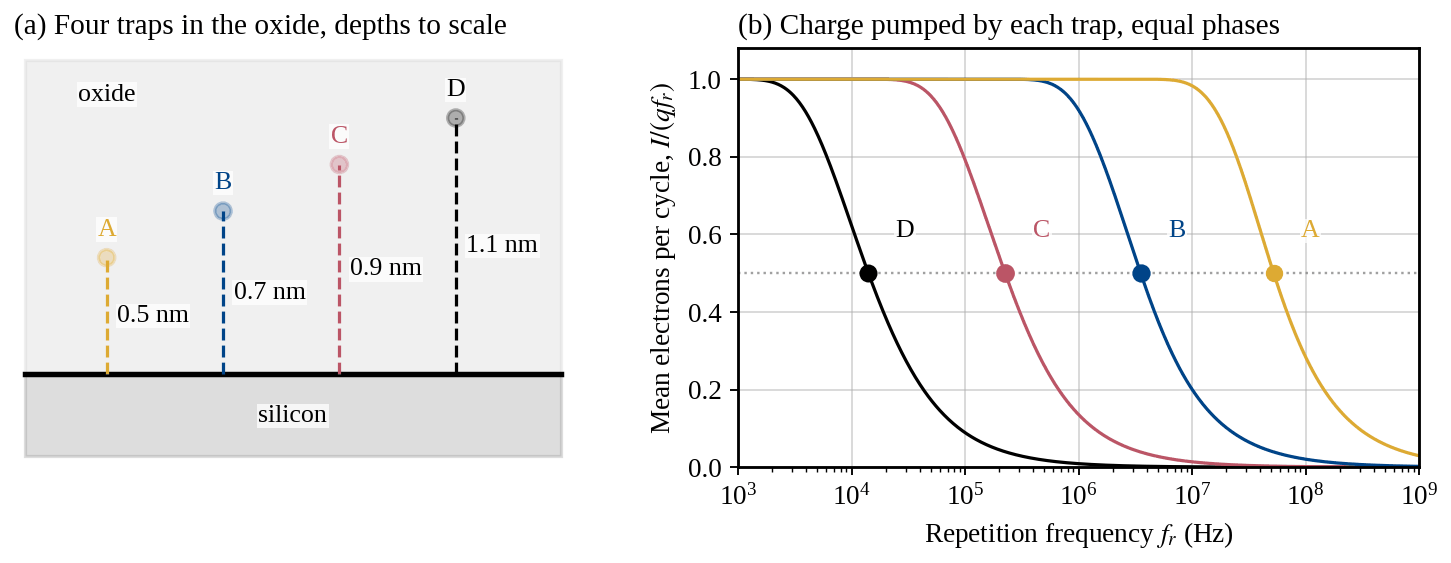

An oxide's barrier height can be measured optically, by internal photoemission. Here it can be inferred from electrical pumping frequencies. The curves are calculated for single traps that capture an electron from silicon in one half-cycle and a hole in the next, with emission neglected. The traps differ only in depth $z$. Both capture rates fall as $e^{-z/\lambda}$, each with its own

$$\lambda=\frac{\hbar}{2\sqrt{2m\Phi}},$$

where $\Phi$ is that carrier's barrier and $m=0.4\,m_0$ its assumed tunnelling mass ($m_0$ is the free-electron mass; $\hbar^2/2m_0=0.0381$ eV nm²). For the deep traps C and D, one capture is much slower than the other and sets the half-charge frequency.

**Using the markers of C and D, which barrier limits the pumping?**

1. 0.9 eV
2. 1.8 eV
3. 3.1 eV
4. 4.6 eV

**Answer: 4.** The two markers differ by a factor of about 16 in frequency, for a depth difference of 0.2 nm. Hence $\lambda\approx0.2/\ln 16=0.072$ nm, and

$$\Phi=\frac{0.0381}{4\times0.4\times0.072^2}\approx4.6\ \text{eV},$$

good to a few tenths of an eV when read by eye. This is the model's hole barrier, so the traps are waiting for holes.

**Why the others fail**

- **Option 1** takes the spacing in decades, about 1.2, as the exponent. The decay is in powers of $e$, so the natural logarithm is needed.
- **Option 2** uses the free-electron mass. The spacing fixes only the product $m\Phi$, so the mass chosen passes directly into the barrier.
- **Option 3** is the model's electron barrier. It would place the markers a factor of 9.8 apart, just under one decade. On the axis, D lies close to its decade line, while C lies clearly further beyond the next one. Electron capture does occur in every round trip, but at these depths it is the faster step and hardly affects the spacing.